Dear colleague,

In a p-type wafer that holds electron traps, a steady photoconductance measurement returns a lifetime longer than the recombination lifetime. Each trapped electron keeps one additional mobile hole in the wafer, and the evaluation counts part of that hole's conductance as free electrons. I derive here the apparent lifetime at any trap filling, its limit for nearly empty traps, and the formula that takes you back from your reading to the recombination lifetime.

## 1. Premises and conventions

All densities are per volume. The symbol $\Delta n$ is the density of free excess electrons, $\Delta p$ that of excess holes, and $n_t$ that of trapped electrons. The dark hole density is $p_0$. The premises are these.

1. Generation is uniform, with rate $G$ per volume and time, and all densities are uniform. The balances then contain no diffusion or drift terms.
2. The traps have density $N_t$. Each holds at most one electron and exchanges electrons with the conduction band alone.
3. In the dark, the free-electron density and the trap occupation are set to zero. Hence $\Delta n$ is the whole free-electron density and $n_t$ the whole trapped density.
4. Free electrons recombine with holes at the rate $\Delta n/\tau$, where $\tau$ is constant. This recombination runs through channels other than the traps.
5. The wafer stays neutral, and the charge of the dopants does not change under light.
6. The mobilities $\mu_n$ and $\mu_p$ are the same in the dark and under light. Trapped electrons carry no current.

Premise 4 can restrict the hole density. Take a recombination rate of the form $B\,\Delta n\,(p_0+\Delta p)$ with constant $B$. Its lifetime is $1/[B(p_0+\Delta p)]$, which lies below the value $1/(Bp_0)$ by the fraction

$$
1-\frac{p_0}{p_0+\Delta p}=\frac{\Delta p}{p_0+\Delta p}.
$$

For this rate, a constant $\tau$ therefore requires $\Delta p\ll p_0$. The holes that balance trapped electrons count in this condition, so $\Delta n\ll p_0$ does not suffice by itself.

## 2. Capture and release

A free electron can be captured by an empty trap, and the density of empty traps is $N_t-n_t$. With a capture coefficient $c$, the capture rate per volume is

$$
c\,\Delta n\,(N_t-n_t).
$$

When all traps are empty, one free electron is captured at the rate $cN_t$. I define the capture time for empty traps by

$$
\tau_t=\frac{1}{cN_t}.
$$

The capture rate then becomes

$$
c\,\Delta n\,(N_t-n_t)=\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right).
$$

A trapped electron is released with a constant probability per time $1/\tau_g$, so the release rate per volume is $n_t/\tau_g$. The two electron balances are

$$
\frac{d\Delta n}{dt}=G-\frac{\Delta n}{\tau}-\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right)+\frac{n_t}{\tau_g},
$$

$$
\frac{dn_t}{dt}=\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right)-\frac{n_t}{\tau_g}.
$$

Neutrality supplies the hole density. Relative to the dark state, the charge density changes by $q(\Delta p-\Delta n-n_t)$, where $q$ is the elementary charge. Setting this to zero gives

$$
\Delta p=\Delta n+n_t.
$$

This holds whether an empty trap is neutral or positively charged, because capture adds the charge $-q$ in both cases. Adding the two electron balances cancels capture and release:

$$
\frac{d\Delta p}{dt}=G-\frac{\Delta n}{\tau}.
$$

This is also the direct balance of holes, which are made at the rate $G$ and lost by recombination with free electrons. The premises are thus consistent with each other.

## 3. The steady state

Under constant light, set both time derivatives to zero. The trap balance reads

$$
\frac{\Delta n}{\tau_t}\left(1-\frac{n_t}{N_t}\right)=\frac{n_t}{\tau_g}.
$$

Collect the terms in $n_t$:

$$
n_t\left(\frac{1}{\tau_g}+\frac{\Delta n}{N_t\tau_t}\right)=\frac{\Delta n}{\tau_t}.
$$

Multiplication by $N_t\tau_t$ gives

$$
n_t\left(\frac{N_t\tau_t}{\tau_g}+\Delta n\right)=N_t\,\Delta n.
$$

The trapped density is therefore

$$
n_t=\frac{N_t\,\Delta n}{\Delta n+n_h},\qquad n_h=\frac{N_t\tau_t}{\tau_g}.
$$

At $\Delta n=n_h$ half of the traps are filled, so I call $n_h$ the half-filling density. Inserting $\tau_t=1/(cN_t)$ gives $n_h=1/(c\tau_g)$. It depends on the kind of trap through $c$ and $\tau_g$, and not on the number of traps.

The hole balance gives the second steady relation,

$$
G=\frac{\Delta n}{\tau}.
$$

At a given $G$, the free-electron density is $G\tau$ with or without traps. The traps alter the hole density and leave the steady free-electron density as it was.

## 4. What the photoconductance reports

Let the wafer have thickness $W$. After subtraction of the dark value, the sheet photoconductance is

$$
\Delta S=qW(\mu_n\Delta n+\mu_p\Delta p).
$$

With $\Delta p=\Delta n+n_t$ this becomes

$$
\Delta S=qW\left[(\mu_n+\mu_p)\Delta n+\mu_p n_t\right].
$$

The evaluation considered here assumes equal densities of free excess electrons and holes. It converts the reading into an apparent density,

$$
\Delta n_{\rm app}=\frac{\Delta S}{qW(\mu_n+\mu_p)}.
$$

Define the hole share of the mobility sum,

$$
\beta=\frac{\mu_p}{\mu_n+\mu_p}.
$$

Division then yields

$$
\Delta n_{\rm app}=\Delta n+\beta n_t.
$$

The factor $\beta$ appears because the balancing hole conducts while its trapped partner does not. The evaluation assigns each unit of apparent density the conductance of a mobile pair, and a lone hole supplies the fraction $\beta$ of that.

The steady apparent lifetime is defined as $\tau_{\rm app}=\Delta n_{\rm app}/G$. With $G=\Delta n/\tau$,

$$
\tau_{\rm app}=\tau\,\frac{\Delta n+\beta n_t}{\Delta n}
=\tau\left(1+\beta\frac{n_t}{\Delta n}\right).
$$

Now insert the trapped density from Section 3:

$$
\boxed{\;\tau_{\rm app}=\tau\left[1+\frac{\mu_p}{\mu_n+\mu_p}\,\frac{N_t}{\Delta n+N_t\tau_t/\tau_g}\right]\;}
$$

The second term in the bracket is positive, so $\tau_{\rm app}>\tau$. It decreases as $\Delta n$ grows, so the apparent lifetime rises toward weak light although $\tau$ is constant.

## 5. The limit of nearly empty traps

Let $\Delta n\ll n_h$. The denominator tends to $n_h$, and $N_t/n_h=\tau_g/\tau_t$. Hence

$$
\boxed{\;\tau_{\rm app}\to\tau_0=\tau\left[1+\frac{\mu_p}{\mu_n+\mu_p}\,\frac{\tau_g}{\tau_t}\right]\;}
$$

Two separate conditions stand behind this formula. The condition $\Delta p\ll p_0$ supports a constant $\tau$ for the recombination rate examined in Section 1. The condition $\Delta n\ll n_h$ keeps the traps nearly empty. The first does not imply the second, since $n_h$ does not contain $p_0$.

To see what the second condition is worth, write $x=\Delta n/n_h$ and $K=\beta\tau_g/\tau_t$. The general result takes the form

$$
\tau_{\rm app}=\tau\left(1+\frac{K}{1+x}\right),
$$

while $\tau_0=\tau(1+K)$. The fraction by which the true reading falls below the limit is

$$
1-\frac{\tau_{\rm app}}{\tau_0}
=\frac{K-K/(1+x)}{1+K}
=\frac{K}{1+K}\,\frac{x}{1+x}.
$$

Both $K/(1+K)$ and $1/(1+x)$ are below one, so this fraction is smaller than $x$. The ratio $\Delta n/n_h$ is thus an upper bound on the relative error of the limit formula.

In the opposite limit, $\Delta n\gg n_h$, the traps fill and $n_t$ tends to $N_t$. The added term becomes $\beta N_t/\Delta n$. It is small once $\Delta n\gg\beta N_t$ also holds, and then $\tau_{\rm app}$ tends to $\tau$. For the recombination rate of Section 1, this limit also needs $\Delta p\ll p_0$.

## 6. The same result from the life of one electron

The limit can be checked by counting trap visits. In the steady state, captures per recombination event number

$$
\frac{(\Delta n/\tau_t)(1-n_t/N_t)}{\Delta n/\tau}
=\frac{\tau}{\tau_t}\left(1-\frac{n_t}{N_t}\right).
$$

This is the mean number of trap visits an electron makes before it recombines. Release at the constant rate $1/\tau_g$ gives exponentially distributed visits, with mean length

$$
\int_0^\infty t\,\frac{e^{-t/\tau_g}}{\tau_g}\,dt=\tau_g.
$$

For nearly empty traps, the electron therefore spends the mean time $\tau\tau_g/\tau_t$ in traps, in addition to the mean time $\tau$ in the conduction band. Each generated pair adds one hole, and holes and electrons disappear together. The mean hole lifetime is then

$$
\tau_p=\tau\left(1+\frac{\tau_g}{\tau_t}\right).
$$

The photoconductance weights the two residence times with the mobilities:

$$
\frac{\mu_n\tau+\mu_p\tau_p}{\mu_n+\mu_p}
=\tau\left(1+\beta\frac{\tau_g}{\tau_t}\right)=\tau_0.
$$

The artefact is therefore a mobility-weighted mean of a free-electron time and a longer hole time.

## 7. Settling after a small change of the light

The derivation used a steady state, so you need its settling time. Let $u$ and $v$ be small deviations of $\Delta n$ and $n_t$ from their steady values at constant $G$. Differentiating the capture and release terms gives the coefficients

$$
a=\frac{1}{\tau_t}\left(1-\frac{n_t}{N_t}\right)=\frac{1}{\tau_t(1+x)},
$$

$$
b=\frac{1}{\tau_g}+\frac{\Delta n}{N_t\tau_t}=\frac{1+x}{\tau_g}.
$$

To first order, the balances become

$$
\frac{du}{dt}=-\left(\frac1\tau+a\right)u+bv,\qquad
\frac{dv}{dt}=au-bv.
$$

Solutions proportional to $e^{-st}$ require

$$
P(s)=s^2-\left(\frac1\tau+a+b\right)s+\frac b\tau=0.
$$

The discriminant equals $(1/\tau+a-b)^2+4ab$, which is positive. The two roots are real, and their sum and product are positive. Both deviations therefore decay. The smaller root is

$$
s_-=\frac12\left[\frac1\tau+a+b-\sqrt{\left(\frac1\tau+a-b\right)^2+4ab}\,\right].
$$

Evaluating the polynomial gives $P(1/\tau)=-a/\tau<0$ and $P(b)=-ab<0$. Both $1/\tau$ and $b$ thus lie between the roots. The slow settling time $1/s_-$ is longer than $\tau$ and longer than $1/b$. After a small change of the light, wait several times $1/s_-$ before you apply the steady formulas.

## 8. From your reading back to the lifetime

Your instrument gives $\Delta n_{\rm app}$, whereas the boxed result contains $\Delta n$. Start from

$$
\Delta n_{\rm app}=\Delta n+\frac{\beta N_t\Delta n}{\Delta n+n_h}.
$$

Multiply by $\Delta n+n_h$ and collect powers of $\Delta n$:

$$
\Delta n^2+(n_h+\beta N_t-\Delta n_{\rm app})\Delta n-\Delta n_{\rm app}n_h=0.
$$

The product of the roots is $-\Delta n_{\rm app}n_h<0$, so one root is positive and the other negative. With $D=\Delta n_{\rm app}-n_h-\beta N_t$, the positive root is

$$
\Delta n=\frac12\left[D+\sqrt{D^2+4\Delta n_{\rm app}n_h}\,\right].
$$

The recombination lifetime follows as $\tau=\Delta n/G$.

If $\tau$ is known, the trap parameters follow from a straight line. Rearranging the general result with $\Delta n=G\tau$ gives

$$
\frac{\tau}{\tau_{\rm app}-\tau}=\frac{n_h}{\beta N_t}+\frac{\tau}{\beta N_t}\,G.
$$

Plotted against $G$, the slope gives $N_t$ and the intercept gives $\tau_t/(\beta\tau_g)$. The steady readings contain the two trap times through their ratio alone. Steady readings alone therefore cannot separate $\tau_t$ from $\tau_g$.

## 9. Numerical illustration

Take a model wafer of boron-doped multicrystalline silicon, treated as uniform, at $\Delta n=$ 10¹² cm$^{-3}$. The following parameters are assumed:

- dark hole density $p_0=$ 10¹⁶ cm$^{-3}$ and trap density $N_t=$ 10¹⁴ cm$^{-3}$;
- recombination lifetime $\tau=$ 30 µs, capture time $\tau_t=$ 20 µs and release time $\tau_g=$ 400 µs;
- mobilities $\mu_n=$ 1000 and $\mu_p=$ 400 cm$^2$ V$^{-1}$ s$^{-1}$.

The formulas above give, in order:

| Quantity | Value |
|---|---|
| Half-filling density $n_h$ | 5.00 × 10¹² cm$^{-3}$ |
| Trapped density $n_t$ | 1.67 × 10¹³ cm$^{-3}$ |
| Excess hole density $\Delta p$ | 1.77 × 10¹³ cm$^{-3}$ |
| Hole share $\beta$ | 0.286 |
| Generation rate $G$ | 3.33 × 10¹⁶ cm$^{-3}$ s$^{-1}$ |
| Apparent density $\Delta n_{\rm app}$ | 5.76 × 10¹² cm$^{-3}$ |
| Apparent lifetime $\tau_{\rm app}$ | 173 µs |
| Empty-trap limit $\tau_0$ | 201 µs |
| Slow settling time $1/s_-$ | 767 µs |

The ratio $\Delta p/p_0$ is 0.177 %, below one per cent, which supports the constant $\tau$. The ratio $\Delta n/n_h$ is 0.200, and the apparent lifetime lies 14.2 % below the empty-trap limit, within the bound of Section 5.

The apparent lifetime is compared with the empty-trap limit $\tau_0$ and the recombination lifetime $\tau$ as $\Delta n$ varies, with $N_t$, $\tau$, $\tau_t$, $\tau_g$ and the mobilities held at the values listed above. It stays close to $\tau_0$ = 201 µs in weak light, lies midway between the two levels at $\Delta n=n_h$, and falls toward $\tau$ = 30 µs as the traps fill.

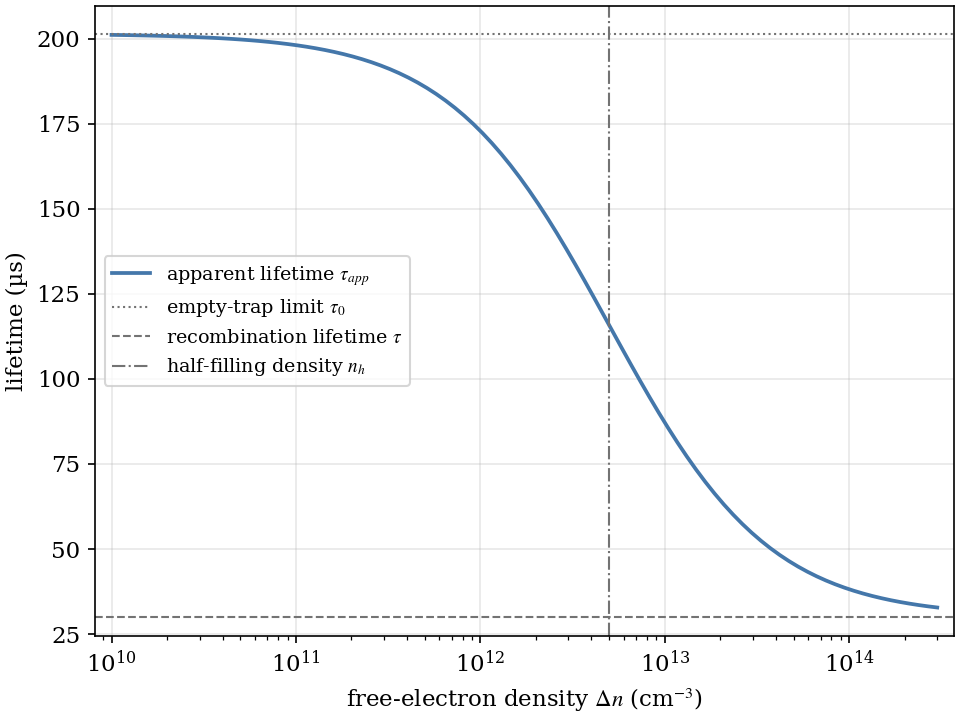

In this model the reading exceeds the recombination lifetime by a factor of 5.76. Inserting the apparent density into the positive root of Section 8 returns $\Delta n=$ 1.00 × 10¹² cm$^{-3}$, and division by $G$ returns $\tau=$ 30 µs.